# Intersubband dipole, oscillator strength and f-sum rule: limits and scaling

## Model and conventions

An n-type Ge/SiGe quantum well is modelled by one ellipsoidal conduction valley between hard walls at $z=\pm L/2$. The band is parabolic, electron–electron interaction is left out, and a bias adds the potential energy $eFz$ with $F\ge 0$. The inverse-mass tensor is $w_{ij}$, and $m=1/w_{zz}$ is the confinement mass. The valley axis lies in the $xz$ plane at an angle $\theta$ to the growth axis $z$, with longitudinal mass $m_l$, transverse mass $m_t<m_l$, $r=m_l/m_t$ and $t=\tan\theta$. Light enters to first order through a uniform vector potential. The oscillator strength is defined with $m$, not with the free-electron mass:

$$f_{1n}=\frac{2m(E_n-E_1)|z_{1n}|^2}{\hbar^2}.$$

## Results

**Scaling.** The quantities $\hbar,m,L,eF$ form one dimensionless group,

$$\beta=\frac{meFL^3}{\hbar^2},$$

so $z_{12}=L\,g(\beta)$, $E_{21}=(\hbar^2/mL^2)\,k(\beta)$ and $f_{12}=2kg^2$. At $F=0$ the strength depends on neither $m$ nor $L$.

**Zero bias.** For even $n$,

$$|z_{1n}|=\frac{8nL}{\pi^2(n^2-1)^2},\qquad f_{1n}=\frac{64n^2}{\pi^2(n^2-1)^3},$$

and both vanish for odd $n>1$. In particular

$$|z_{12}|=\frac{16L}{9\pi^2},\qquad E_{21}=\frac{3\pi^2\hbar^2}{2mL^2},\qquad f_{12}^{(0)}=\frac{256}{27\pi^2}=0.9607.$$

**Sum rule.** $\sum_n f_{1n}=1$ at every $\beta$. At zero bias and large even $n$, $f_{1n}\simeq(64/\pi^2n^4)(1+3/n^2)$. The strength missing after a large even $N$ is $32/[3\pi^2(N+1)^3]$ to leading order.

**Weak bias, $\beta\to0$.**

$$f_{12}\simeq f_{12}^{(0)}(1-\kappa\beta^2),\qquad \kappa=\frac{115\pi^2-1050}{768\pi^6}=1.15 × 10⁻⁴.$$

The energy $E_{21}$ gains the factor $1+\eta\beta^2$ with $\eta=(75-4\pi^2)/(192\pi^6)$, and $|z_{12}|$ gains the factor $1-\tfrac12(\kappa+\eta)\beta^2$.

**Strong bias, $\beta\to\infty$.** Let $-\alpha_n$ be the zeros of the Airy function Ai, $\Delta=\alpha_2-\alpha_1$ and $\ell=(\hbar^2/2meF)^{1/3}$. Then

$$E_{21}\to eF\ell\Delta,\qquad |z_{12}|\to\frac{2\ell}{\Delta^2},\qquad f_{12}\to f_\infty=\frac{4}{\Delta^3}=0.7466.$$

The width drops out. With $\lambda=L/\ell=(2\beta)^{1/3}$, the leading corrections are

$$\frac{f_{12}}{f_\infty}\simeq1+u_2+2\sqrt{u_1u_2}-\frac{3\delta_2}{\Delta},$$

$$u_n=\frac{1}{[\pi\,\mathrm{Ai}'(-\alpha_n)\,\mathrm{Bi}(\lambda-\alpha_n)]^2},\qquad \delta_n=\frac{\mathrm{Ai}(\lambda-\alpha_n)}{\pi\,\mathrm{Ai}'(-\alpha_n)^2\,\mathrm{Bi}(\lambda-\alpha_n)}.$$

Apart from algebraic factors, $u_2$ and $\delta_2$ fall as $\exp[-\tfrac43(\lambda-\alpha_2)^{3/2}]$.

**Crossover in bias.** In the strong-bias limit the turning point of level 2 lies at $\alpha_2\ell$ from the left wall. It meets the right wall at $\beta_c=\alpha_2^3/2=34.2$, where $f_{12}=0.872$. The weak-bias parabola meets the plateau $f_\infty$ at $\beta=44.0$.

The oscillator strength $f_{12}$ is plotted against $\beta$, which alone determines it, together with the weak-bias parabola up to its meeting point with $f_\infty$ and the plateau beyond. The full result passes smoothly from one limit to the other. At $\beta_c$ it is still well above $f_\infty$, which it approaches only at larger bias.

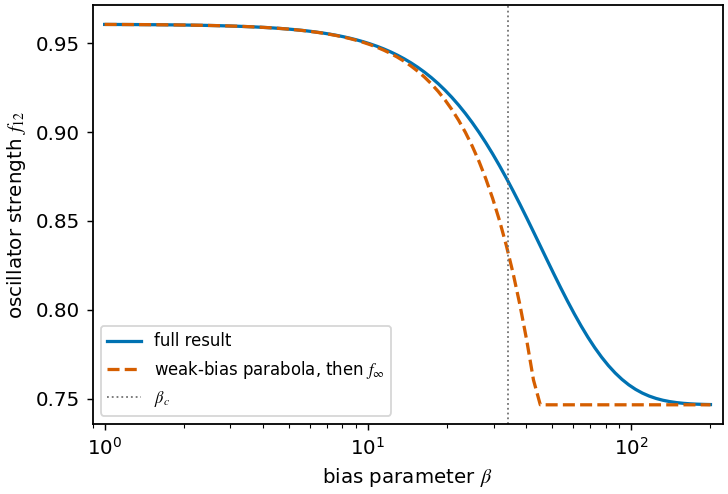

**Polarisation.** For one valley, the intersubband rate with $x$-polarised light is $\rho^2$ times the rate with $z$-polarised light of equal amplitude:

$$\rho=\frac{w_{xz}}{w_{zz}}=\frac{(1-r)t}{1+rt^2}.$$

| Regime | $\rho$ with leading correction |
|---|---|
| $t\ll r^{-1/2}$ | $(1-r)t\,(1-rt^2)$ |
| $t\gg r^{-1/2}$ | $\dfrac{1-r}{rt}\left(1-\dfrac{1}{rt^2}\right)$ |

The crossover $t=r^{-1/2}$ is also the maximum, $|\rho|=(r-1)/(2\sqrt r)$. A parabolic band therefore couples to $z$-polarised light alone when $z$ is a principal axis of its mass tensor.

## Numbers for a terahertz well

The assumed masses are $m_l=1.6\,m_e$ and $m_t=0.08\,m_e$. The valley axis is assumed along [111] and growth along [001], so $t=\sqrt2$. These give $m=0.117\,m_e$ and $\rho^2=0.430$. The table lists zero-bias values, and $\beta$ for a bias of 2000 V/cm.

| $L$ (nm) | $E_{21}$ (meV) | $E_{21}/h$ (THz) | $\lvert z_{12}\rvert$ (nm) | $\beta$ |
|---|---|---|---|---|
| 20 | 24.1 | 5.82 | 3.60 | 2.46 |
| 30 | 10.7 | 2.59 | 5.40 | 8.30 |
| 40 | 6.02 | 1.46 | 7.21 | 19.7 |

At this bias all three wells lie below $\beta_c$, which is reached at $L=\alpha_2\ell=48.1$ nm. For the 30 nm well the crossover field is 8230 V/cm.

## Proofs

**Polarisation.** Completing the square in $H=\tfrac12\sum w_{ij}p_ip_j+V(z)$ gives

$$H=\frac{(p_z+\rho p_x)^2}{2m}+\frac12\left(w_{xx}-\frac{w_{xz}^2}{w_{zz}}\right)p_x^2+\frac12w_{yy}p_y^2+V(z).$$

At in-plane wavevector $k_x$, the phase $e^{-i\rho k_xz}$ removes the shift of $p_z$. The remaining envelopes $\varphi_n$ obey $p_z^2/2m+V$, so the subbands are parallel. The velocities are $v_z=w_{zz}(p_z+\rho p_x)$ and $v_x=w_{xx}p_x+w_{xz}p_z$. Constants drop out between different subbands, hence $\langle n|v_x|1\rangle=\rho\langle n|v_z|1\rangle$. Since $w_{yz}=0$, $y$-polarised light does not couple them. Inserting $w_{zz}=\cos^2\theta/m_l+\sin^2\theta/m_t$ and $w_{xz}=(1/m_l-1/m_t)\sin\theta\cos\theta$ gives $\rho(t)$.

**Sum rule.** For $H_z=p_z^2/2m+V(z)$, $[z,[H_z,z]]=\hbar^2/m$. Its expectation value in state 1 is $2\sum_n(E_n-E_1)|z_{1n}|^2$, which gives $\sum_nf_{1n}=1$. For the tail at zero bias, the even terms have spacing 2, so their sum beyond $N$ is to leading order $\tfrac12\int_{N+1}^\infty 64\,dn/(\pi^2n^4)$.

**Wall identity.** Let $x=z/L$ from here on, and measure energies $\varepsilon_n$ in $\hbar^2/mL^2$. The real, normalised envelopes obey $-\tfrac12\varphi''+\beta x\varphi=\varepsilon\varphi$. Taking the commutator with $x$, then with $d/dx$, and integrating by parts gives for $j\ne n$

$$(\varepsilon_j-\varepsilon_n)^2x_{jn}=\tfrac12\big[\varphi_j'\varphi_n'\big]_{-1/2}^{1/2}.$$

Let $a_n$ and $b_n$ be $\tfrac12\varphi_n'^2$ at the left and right wall. The case $j=n$ gives $a_n-b_n=\beta$. Multiplying the wave equation by $x\varphi'$ and integrating gives

$$a_n+b_n=4\varepsilon_n-6\beta\,\frac{d\varepsilon_n}{d\beta},$$

where $\langle x\rangle_n=d\varepsilon_n/d\beta$ by the Hellmann–Feynman theorem. Level 1 has no node and level 2 has one, so the two wall terms add:

$$f_{12}=\frac{2\left(\sqrt{a_1a_2}+\sqrt{b_1b_2}\right)^2}{(\varepsilon_2-\varepsilon_1)^3}.$$

**Zero bias.** Here $\varepsilon_n=n^2\pi^2/2$ and $a_n=b_n=n^2\pi^2$. The wall terms add for even $n$ and cancel for odd $n$, which gives the stated $z_{1n}$ and $f_{1n}$.

**Weak bias.** With $q=n\pi$ and $\varphi$ the zero-bias envelope, the first-order envelope is $\beta\,[x\varphi+(\tfrac14-x^2)\varphi']/(2q^2)$. It vanishes at the walls and satisfies the first-order equation. Its overlap with $x\varphi$ gives the energy shift $c_n\beta^2$, where

$$c_n=\frac{n^2\pi^2-15}{24n^4\pi^4}.$$

Hence $a_n,b_n=s_n\pm\beta/2$ with $s_n=n^2\pi^2-4c_n\beta^2$ to second order. Expanding the roots,

$$\sqrt{a_1a_2}+\sqrt{b_1b_2}\simeq2\sqrt{s_1s_2}\left[1-\frac{\beta^2}{32}\left(\frac1{s_1}-\frac1{s_2}\right)^2\right].$$

With $\varepsilon_2-\varepsilon_1=\tfrac32\pi^2+(c_2-c_1)\beta^2$ this yields

$$\kappa=\frac{9}{256\pi^4}+\frac{2c_1+3c_2}{\pi^2},\qquad \eta=\frac{2(c_2-c_1)}{3\pi^2}.$$

Substituting $c_1$ and $c_2$ gives the closed forms. The factor for $|z_{12}|$ follows from $f_{12}\propto E_{21}|z_{12}|^2$.

**Strong bias.** Measured from the potential at the left wall, the energy is $\lambda^2A_n/2$, where $A_n(\lambda)$ solves

$$\mathrm{Ai}(-A)\,\mathrm{Bi}(\lambda-A)=\mathrm{Bi}(-A)\,\mathrm{Ai}(\lambda-A).$$

As $\lambda\to\infty$, $A_n\to\alpha_n$. Linearising about $\alpha_n$ with the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\mathrm{Bi}=1/\pi$ gives $A_n\simeq\alpha_n+\delta_n$. The two wall relations give $b_n=-\beta\,dA_n/d\lambda\simeq\beta u_n$ and $a_n=\beta+b_n$. In the limit $b_n/\beta\to0$, so $f_{12}\to2\beta^2/(\lambda^2\Delta/2)^3=4/\Delta^3$, because $\lambda^3=2\beta$. Expanding $f_{12}$ in $u_n$ and $\delta_n$ gives the stated corrections; $u_1$ and $\delta_1$ alone are dropped because they fall faster than $\sqrt{u_1u_2}$.